## Appendix: Flux-dependent level shift in a triangular triple quantum dot

### Problem

One electron of charge $-e$ and fixed spin occupies three quantum dots at the corners of an equilateral triangle of side $a$. The dots are numbered counterclockwise as seen from $+z$. A uniform field $B\hat{\mathbf z}=\nabla\times\mathbf A$ threads the triangle with the flux $\Phi=BS$, where $S=\sqrt3\,a^2/4$.

Each dot supplies one orbital $|j\rangle$, and the three orbitals are orthonormal. The Hamiltonian is $H=H_0+V$, with $H_0=\mathrm{diag}(E_1,E_2,E_3)$ and a purely off-diagonal coupling

$$
V_{jk}=\langle j|V|k\rangle=-t_{jk}\,e^{i\theta_{jk}},\qquad
\theta_{jk}=-\frac{e}{\hbar}\int_{\mathbf r_k}^{\mathbf r_j}\mathbf A\cdot d\mathbf l .
$$

The integral runs along the straight edge, and $t_{jk}=t_{kj}\ge0$. Energies are measured from $E_1=0$. The $E_j$ and $t_{jk}$ are taken to be independent of $B$. The assumed parameters of this model are:

- side length: $a$ = 100 nm;
- levels: $E_2$ = 1.0 meV and $E_3$ = 1.5 meV;
- couplings: $t_{12}$ = 0.10 meV, $t_{23}$ = 0.08 meV and $t_{31}$ = 0.12 meV.

**(a)** Derive the shift of level 1 through third order in $V$ from the characteristic cubic, and find the next correction.

**(b)** Express the third-order term through the flux, and treat the open chain.

**(c)** Evaluate the shift at $B$ = 0.30 T, its period in $B$ and its peak-to-peak modulation.

**(d)** Compare with numerical diagonalisation.

### Solution

**(a) Iterating the cubic.** Replace $V$ by $\lambda V$ to count orders, with $\lambda=1$ at the end. Write the eigenvalue as $E=E_1+\delta$ and define

$$
\Delta_2=E_1-E_2,\qquad \Delta_3=E_1-E_3,\qquad L=2\,\mathrm{Re}\,(V_{12}V_{23}V_{31}).
$$

Since $V$ is Hermitian, expanding $\det(E-H)=0$ gives

$$
\delta\left[(\Delta_2+\delta)(\Delta_3+\delta)-\lambda^2|V_{23}|^2\right]
=\lambda^2\left[|V_{12}|^2(\Delta_3+\delta)+|V_{13}|^2(\Delta_2+\delta)\right]+\lambda^3L. \tag{1}
$$

For $\Delta_2\Delta_3\neq0$, the root $\delta=0$ at $\lambda=0$ is simple. By the implicit function theorem it continues as a power series for sufficiently small $\lambda$. Dividing by the bracket on the left gives the fixed-point equation

$$
\delta=F(\delta)=\frac{\lambda^2\left[|V_{12}|^2(\Delta_3+\delta)+|V_{13}|^2(\Delta_2+\delta)\right]+\lambda^3L}{(\Delta_2+\delta)(\Delta_3+\delta)-\lambda^2|V_{23}|^2}. \tag{2}
$$

Both $F$ and $dF/d\delta$ are of order $\lambda^2$. The root is therefore of order $\lambda^2$, and each iteration from $\delta=0$ gains two orders. The first iterate, $F(0)$, is correct through $\lambda^3$:

$$
\boxed{\;\delta=\underbrace{\frac{|V_{12}|^2}{E_1-E_2}+\frac{|V_{13}|^2}{E_1-E_3}}_{\delta^{(2)}}
+\underbrace{\frac{2\,\mathrm{Re}\,(V_{12}V_{23}V_{31})}{(E_1-E_2)(E_1-E_3)}}_{\delta^{(3)}}+O(V^4)\;} \tag{3}
$$

Inserting this result into the right side of Eq. (2) and collecting $\lambda^4$ gives the next correction,

$$
\delta^{(4)}=\delta^{(2)}\left[\frac{|V_{23}|^2}{\Delta_2\Delta_3}-\frac{|V_{12}|^2}{\Delta_2^2}-\frac{|V_{13}|^2}{\Delta_3^2}\right]. \tag{4}
$$

Neither $\delta^{(2)}$ nor $\delta^{(4)}$ contains a phase.

**(b) The loop phase.** A gauge change $\mathbf A\to\mathbf A+\nabla\chi$ adds $-(e/\hbar)[\chi(\mathbf r_j)-\chi(\mathbf r_k)]$ to $\theta_{jk}$. These additions cancel in $\varphi=\theta_{12}+\theta_{23}+\theta_{31}$, so the loop phase $\varphi$ is gauge invariant.

Read from right to left, $V_{12}V_{23}V_{31}$ describes the clockwise path $1\to3\to2\to1$. By Stokes' theorem $\oint\mathbf A\cdot d\mathbf l=-\Phi$ along this path, so

$$
\varphi=\frac{e\Phi}{\hbar}=2\pi\frac{\Phi}{\Phi_0},\qquad \Phi_0=\frac he .
$$

The three minus signs of the couplings give $L=-2t_{12}t_{23}t_{31}\cos\varphi$, and hence

$$
\delta^{(3)}=-W\cos\varphi,\qquad W=\frac{2t_{12}t_{23}t_{31}}{\Delta_2\Delta_3}. \tag{5}
$$

If any one coupling is zero, the loop becomes an open chain and $L=0$. Equation (1) then contains neither the flux nor an odd power of $\lambda$. The spectrum of the chain is independent of $B$, and all odd orders of the shift vanish. In the closed loop the odd orders likewise vanish where $\cos\varphi=0$.

**(c) Numbers.** The area is $S$ = 4330 nm², and $\Phi_0$ = 4140 T nm². The period in field and the phase at $B$ = 0.30 T are

$$
B_0=\frac{\Phi_0}{S}=0.955\ \text{T},\qquad
\varphi=2\pi\frac{B}{B_0}=1.97\ \text{rad}.
$$

The second-order shift is

$$
\delta^{(2)}=\frac{(0.10\ \text{meV})^2}{−1\ \text{meV}}+\frac{(0.12\ \text{meV})^2}{−1.50\ \text{meV}}=−19.6\ \mu\text{eV},
$$

and the amplitude of the third-order term is

$$
W=\frac{2\,(0.10\ \text{meV})(0.08\ \text{meV})(0.12\ \text{meV})}{(−1\ \text{meV})(−1.50\ \text{meV})}=1.28\ \mu\text{eV}.
$$

With $\cos\varphi$ = −0.392, Eq. (5) gives $\delta^{(3)}$ = 0.502 μeV. The shift through third order is **-19.10 μeV**, and Eq. (4) adds 0.238 μeV.

Because $W>0$, the third-order term lowers the level most at integer $\Phi/\Phi_0$ and raises it most at half-integer $\Phi/\Phi_0$. The peak-to-peak modulation is $2W$ = **2.56 μeV**.

**(d) Check.** The table compares the partial sums with the lowest eigenvalue of the $3\times3$ matrix $H$.

| $B$ (T) | $\varphi$ (rad) | Through third order (μeV) | Through fourth order (μeV) | Eigenvalue (μeV) |
|---|---|---|---|---|
| 0 | 0 | -20.880 | -20.642 | -20.590 |
| 0.239 | $\pi/2$ | -19.600 | -19.362 | -19.368 |
| 0.300 | 1.97 | -19.098 | -18.860 | -18.887 |
| 0.478 | $\pi$ | -18.320 | -18.082 | -18.140 |

In each row the fourth-order term brings the sum closer to the eigenvalue. The eigenvalues at $\varphi=\pi$ and $\varphi=0$ differ by 2.45 μeV, which $2W$ exceeds by 4.5 %. Since $\delta^{(4)}$ is independent of flux, it cancels from this modulation, and the discrepancy begins at fifth order.

Cutting the bond between dots 2 and 3 leaves $\delta^{(2)}$ unchanged and removes $\delta^{(3)}$. With $t_{23}=0$, Eqs. (3) and (4) give -19.279 μeV, and the lowest eigenvalue is -19.289 μeV at every field.

The comparison with numerical diagonalisation is extended in the figure to a full period, $B_0$ = 0.955 T, with the side length, levels and couplings held at their assumed values. The sum through third order follows the oscillation of the lowest eigenvalue but lies below it; adding the constant $\delta^{(4)}$ = 0.238 μeV removes most of this offset and leaves a slightly too large modulation. The eigenvalue of the open chain, $t_{23}=0$, is the horizontal line, since without a closed loop the level does not depend on the flux.

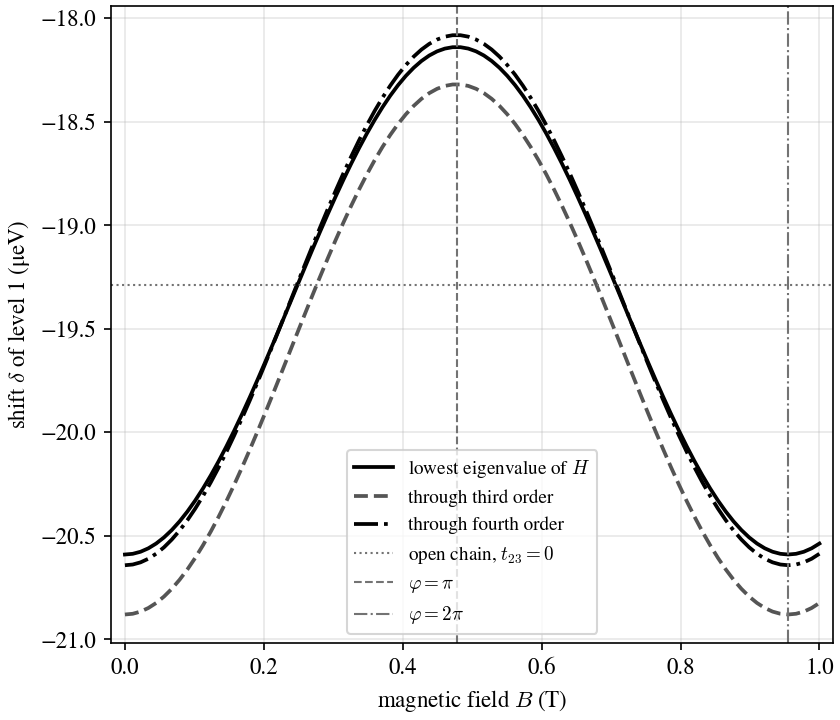

